\section*{Thermal-boundary-layer noise of a microphone back cavity}

\subsection*{Premises and conventions}

A rigid cavity of volume $V$ holds an ideal gas with constant specific heats $c_p$ and $c_v$, ratio $\gamma=c_p/c_v$, mean pressure $P_0$, mean density $\rho_0$ and mean temperature $T_0$. The gas has thermal conductivity $\kappa$ and thermal diffusivity $\alpha=\kappa/(\rho_0c_p)$. The following premises define the model.

\begin{enumerate}
\item The cavity is small against $c/\omega$, where $c$ is the speed of sound, so that the pressure perturbation is uniform in space. Viscous losses are left out.
\item All walls, with total area $S$, stay at the temperature $T_0$. The diaphragm counts as part of the wall.
\item Perturbations are small, and the equations are linearised.
\item The thermal layer is thin against the widths of the cavity and the radii of curvature of its walls.
\item The system is in thermal equilibrium at $T_0$, and $\hbar\omega\ll k_BT_0$.
\end{enumerate}

Oscillating quantities are written as complex amplitudes times $e^{i\omega t}$, with $\omega=2\pi f>0$. Amplitudes are peak values. The noise density $S_p$ is one-sided in the frequency $f$, so that the mean square pressure is $\int_0^\infty S_p\,df$. The noise sought is that of the cavity pressure with the diaphragm held fixed.

\subsection*{Temperature of the gas}

For an ideal gas the enthalpy per unit mass changes by $c_p\,dT$. The first law for a gas parcel, linearised about a state of uniform temperature and pressure, is therefore
\begin{equation}
\rho_0c_p\frac{\partial T_1}{\partial t}
=\frac{\partial p}{\partial t}+\kappa\nabla^2T_1 ,
\label{eq:heat}
\end{equation}
where $T_1$ and $p$ are the perturbations of temperature and pressure. Advection of heat is absent at first order because $T_0$ is uniform.

Without conduction, Eq.~\eqref{eq:heat} gives the adiabatic amplitude $T_{\rm ad}=p/(\rho_0c_p)$. The gas law $P_0=\rho_0(c_p-c_v)T_0$ yields
\begin{equation}
\rho_0c_pT_0=\frac{\gamma P_0}{\gamma-1},
\qquad
\frac{T_{\rm ad}}{T_0}=\frac{\gamma-1}{\gamma}\frac{p}{P_0}.
\label{eq:tad}
\end{equation}
With $T_1=T_{\rm ad}\,\theta$, the heat equation and the wall condition become
\begin{equation}
i\omega(\theta-1)=\alpha\nabla^2\theta,
\qquad \theta=0\ \text{on the walls}.
\label{eq:theta}
\end{equation}

Let $x$ be the distance from a wall. Premise 4 makes the wall locally flat, and $\theta$ tends to 1 in the interior. The solution is
\begin{equation}
\theta=1-e^{-qx},\qquad
q=\sqrt{\frac{i\omega}{\alpha}}=\frac{1+i}{\delta},\qquad
\delta=\sqrt{\frac{2\alpha}{\omega}} .
\label{eq:layer}
\end{equation}
The root with positive real part is taken because the deviation from 1 must decay away from the wall.

\subsection*{Complex compliance of the cavity}

Let a slowly moving piston reduce the cavity volume by the small amplitude $v$. The mass of gas is conserved, so the volume integral of the density perturbation equals $\rho_0v$. The linearised gas law gives $\rho_1/\rho_0=p/P_0-T_1/T_0$. Hence
\begin{equation}
v=\int_V\left(\frac{p}{P_0}-\frac{T_1}{T_0}\right)dV .
\end{equation}
Define the mean deficit of the normalised temperature,
\begin{equation}
F(\omega)=\frac1V\int_V(1-\theta)\,dV .
\label{eq:Fdef}
\end{equation}
Inserting Eq.~\eqref{eq:tad}, one finds
\begin{equation}
v=\frac{pV}{P_0}\left[1-\frac{\gamma-1}{\gamma}(1-F)\right]
=\frac{pV}{\gamma P_0}\left[1+(\gamma-1)F\right].
\end{equation}
The complex compliance $C=v/p$ is thus
\begin{equation}
C(\omega)=\frac{V}{\gamma P_0}\left[1+(\gamma-1)F(\omega)\right].
\label{eq:C}
\end{equation}
For $F=0$ it is the adiabatic compliance $V/(\gamma P_0)$. For $F=1$ it is the isothermal compliance $V/P_0$.

In the thin-layer limit the deficit is confined to the layers, and its integral is $S$ times the integral over $x$:
\begin{equation}
F\simeq\frac SV\int_0^\infty e^{-(1+i)x/\delta}\,dx
=\frac{1-i}{2}\,\frac{S\delta}{V}.
\label{eq:Fthin}
\end{equation}
The negative imaginary part means that the volume reduction lags behind the pressure. This lag absorbs power.

\subsection*{Acoustic resistance}

The volume velocity into the cavity is $U=i\omega v$. The acoustic admittance is $Y=U/p=i\omega C$, and its real part follows from Eqs.~\eqref{eq:C} and \eqref{eq:Fthin}:
\begin{equation}
\operatorname{Re}Y=\frac{(\gamma-1)\omega S\delta}{2\gamma P_0}.
\label{eq:ReY}
\end{equation}

The entropy production in the layer gives the same value by a separate route. Heat conduction dissipates the time-averaged power
\begin{equation}
W=\frac{\kappa}{2T_0}\int_V|\nabla T_1|^2\,dV
=\frac{\kappa S|T_{\rm ad}|^2}{2T_0}
\int_0^\infty\frac{2}{\delta^2}e^{-2x/\delta}\,dx
=\frac{\kappa S|T_{\rm ad}|^2}{2T_0\delta}.
\end{equation}
With $\kappa=\rho_0c_p\,\omega\delta^2/2$ and Eq.~\eqref{eq:tad}, this becomes
\begin{equation}
W=\frac{(\gamma-1)\omega S\delta}{4\gamma P_0}|p|^2
=\frac12|p|^2\operatorname{Re}Y ,
\end{equation}
which is the power absorbed by the admittance \eqref{eq:ReY}.

The impedance is $Z=p/U=1/Y$. Introduce
\begin{equation}
G(\omega)=\frac{1}{1+(\gamma-1)F(\omega)},\qquad
Z=\frac{\gamma P_0}{i\omega V}\,G .
\label{eq:G}
\end{equation}
Since $\operatorname{Re}(G/i)=\operatorname{Im}G$, the acoustic resistance is
\begin{equation}
\operatorname{Re}Z=\frac{\gamma P_0}{\omega V}\operatorname{Im}G .
\label{eq:ReZ}
\end{equation}
To first order in $S\delta/V$, $G\simeq1-(\gamma-1)F$, so that $\operatorname{Im}G\simeq\frac12(\gamma-1)S\delta/V$ and
\begin{equation}
\operatorname{Re}Z\simeq
\frac{\gamma(\gamma-1)P_0S\delta}{2\omega V^2}.
\label{eq:ReZthin}
\end{equation}

\subsection*{Pressure noise}

Pressure and volume velocity are conjugate variables: the mean power delivered to the cavity is $\frac12\operatorname{Re}(p^*U)$. Nyquist's theorem for a linear passive one-port in equilibrium, with $\hbar\omega\ll k_BT_0$, therefore applies with $p$ in the place of the voltage and $U$ in the place of the current. A fixed diaphragm imposes $U=0$, which corresponds to an open circuit. The pressure noise is
\begin{equation}
S_p=4k_BT_0\operatorname{Re}Z .
\label{eq:nyquist}
\end{equation}
Equation~\eqref{eq:ReZthin} then gives the thin-layer result
\begin{equation}
\boxed{\;
S_p=\frac{2k_BT_0\,\gamma(\gamma-1)P_0S\delta}{\omega V^2}
=\frac{2\sqrt{2\alpha}\;k_BT_0\,\gamma(\gamma-1)P_0S}
{V^2\,\omega^{3/2}}\;}
\label{eq:result}
\end{equation}
At fixed gas properties and geometry, the density falls as $\omega^{-3/2}$: one factor $\omega^{-1}$ comes from the impedance of the compliance, and $\omega^{-1/2}$ comes from the layer thickness.

\subsection*{Check by the total fluctuation}

The prefactor in Eq.~\eqref{eq:nyquist} can be tested against equilibrium statistics. Apart from a constant, the internal energy of the gas is $E=PV/(\gamma-1)$, where $P$ is the pressure averaged over the volume. At fixed volume and particle number, the canonical ensemble gives an energy variance $k_BT_0^2C_V$, with $C_V=P_0V/[(\gamma-1)T_0]$. It follows that
\begin{equation}
\langle p^2\rangle=\frac{(\gamma-1)^2}{V^2}\,k_BT_0^2C_V
=\frac{(\gamma-1)P_0k_BT_0}{V}.
\label{eq:var}
\end{equation}

The integral of the noise density must reproduce this value. Expansion of Eq.~\eqref{eq:theta} in the eigenfunctions of the Laplacian that vanish on the walls gives
\begin{equation}
F=\sum_n b_n\frac{\lambda_n}{\lambda_n+i\omega},\qquad
b_n\ge0,\quad \sum_nb_n=1,
\end{equation}
where $\lambda_n>0$ are the thermal relaxation rates. For $\operatorname{Im}\omega\le0$ each fraction has a positive real part, so the denominator of $G$ has no zero there. Thus $G$ is analytic in the lower half-plane, with $G(0)=1/\gamma$ and $G\to1$ at high frequency. The Kramers--Kronig relation at zero frequency reads
\begin{equation}
\int_0^\infty\frac{\operatorname{Im}G}{\omega}\,d\omega
=\frac{\pi}{2}\left(1-\frac1\gamma\right).
\end{equation}
With $df=d\omega/(2\pi)$ and the full resistance \eqref{eq:ReZ},
\begin{equation}
\int_0^\infty S_p\,df
=\frac{2k_BT_0\gamma P_0}{\pi V}\,
\frac{\pi}{2}\left(1-\frac1\gamma\right)
=\frac{(\gamma-1)P_0k_BT_0}{V},
\end{equation}
in agreement with Eq.~\eqref{eq:var}. The full $F$ is needed here because the integral includes low frequencies, at which the layers are not thin.

\subsection*{Edges and corners of a rectangular cavity}

For a box with side lengths $a_1,a_2,a_3$, the terms beyond Eq.~\eqref{eq:Fthin} can be found from the response to a sudden pressure step. The step first raises the gas temperature uniformly, and the heat then diffuses to the walls. The normalised temperature is a product of three one-dimensional solutions, so its volume mean is $Q(t)=Q_1Q_2Q_3$.

At short times the temperature near one flat wall is proportional to $\operatorname{erf}[x/(2\sqrt{\alpha t})]$. Its integrated deficit is $2\sqrt{\alpha t/\pi}$. Each direction has two walls, hence
\begin{equation}
Q_j(t)\simeq1-\frac{4}{a_j}\sqrt{\frac{\alpha t}{\pi}} .
\label{eq:Q}
\end{equation}
The method of images shows that the omitted terms contain factors $e^{-m^2a_j^2/(4\alpha t)}$ with $m\ge1$.

An oscillating pressure is a superposition of steps, which gives
\begin{equation}
F=1-i\omega\int_0^\infty Q(t)e^{-i\omega t}\,dt .
\end{equation}
Watson's lemma permits termwise transformation of the short-time expansion. The power $t^{n/2}$ contributes $\Gamma(1+n/2)(i\omega)^{-n/2}$ to the transform multiplied by $i\omega$. Let $\ell=4(a_1+a_2+a_3)$ be the total edge length. Multiplying out $Q_1Q_2Q_3$ yields
\begin{equation}
F\simeq\frac{S}{Vq}-\frac{4\ell}{\pi Vq^2}+\frac{48}{\pi Vq^3}.
\label{eq:Fbox}
\end{equation}
The three terms belong to the faces, edges and corners. The remainder is smaller than any power of $\delta/a_j$. The first term is Eq.~\eqref{eq:Fthin}. Inserting all three into Eqs.~\eqref{eq:G} and \eqref{eq:ReZ} gives the finite-layer correction to Eq.~\eqref{eq:result}.

\subsection*{Numerical illustration}

Consider a nitrogen-filled silicon test cavity at 5 kHz, with $T_0$ = 300 K and $P_0$ = 100 kPa. Its inner sides are 2 mm, 2 mm and 1 mm, so that $V$ = 4 mm$^3$ and $S$ = 16 mm$^2$. The gas is modelled with an assumed ratio $\gamma$ = 1.4 and an assumed diffusivity $\alpha$ = 20 mm$^2$/s. The noise values below are those of this model.

The premises are tested first. With a molecular mass of 28 amu, the ideal-gas sound speed is $c=\sqrt{\gamma k_BT_0/m}$. Momentum and mass balance give relative pressure differences of order $(\omega a_1/c)^2$, here 0.032. The quantum parameter $\hbar\omega/(k_BT_0)$ is 8.0 × 10⁻¹⁰.

For the wall temperature, continuity of heat flux between gas and a thick silicon wall gives
\begin{equation}
\frac{T_{\rm wall}}{T_{\rm ad}}=\frac{e_g}{e_g+e_s},\qquad
e_g=\rho_0c_p\sqrt{\alpha},\qquad e_s=\sqrt{\kappa_sC_s}.
\end{equation}
Here $\kappa_s$ = 130 W/(m\,K) is the compiled thermal conductivity of silicon (Ioffe Institute), and $C_s$ = 1.6 J/(cm$^3$\,K) is an assumed volumetric heat capacity. The ratio is 3.6 × 10⁻⁴, so the wall is nearly isothermal in this model. The thermal penetration depth in the wall, $\sqrt{2\kappa_s/(C_s\omega)}$ = 0.0719 mm, is less than one fifth of the assumed wall thickness of 0.5 mm.

The gas layer has the thickness $\delta$ = 0.0357 mm, and $S\delta/V$ = 0.143. Equation~\eqref{eq:ReZthin} gives $\operatorname{Re}Z$ = 3.18 × 10⁷ Pa\,s/m$^3$. The noise density from Eq.~\eqref{eq:result} is
\begin{center}
$S_p$ = 5.27 × 10⁻¹³ Pa$^2$/Hz,
\qquad
$\sqrt{S_p}$ = 7.26 × 10⁻⁷ Pa/$\sqrt{\mathrm{Hz}}$.
\end{center}
With the edge and corner terms of Eq.~\eqref{eq:Fbox} and the unexpanded $G$, the amplitude density becomes 6.85 × 10⁻⁷ Pa/$\sqrt{\mathrm{Hz}}$. The finite layer thickness thus lowers the thin-layer amplitude by 5.6 percent within the uniform-pressure model.

The plot below shows both amplitude densities against frequency within this model, for the same cavity dimensions and gas properties, with $T_0$ = 300 K and $P_0$ = 100 kPa held fixed. The thin-layer result lies above the corrected one throughout the plotted range. The relative gap widens towards low frequency, where the thermal layer fills more of the cavity.

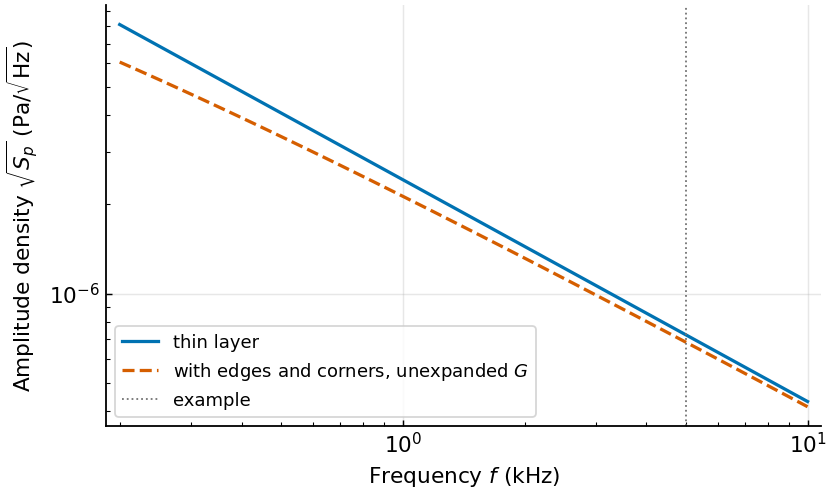

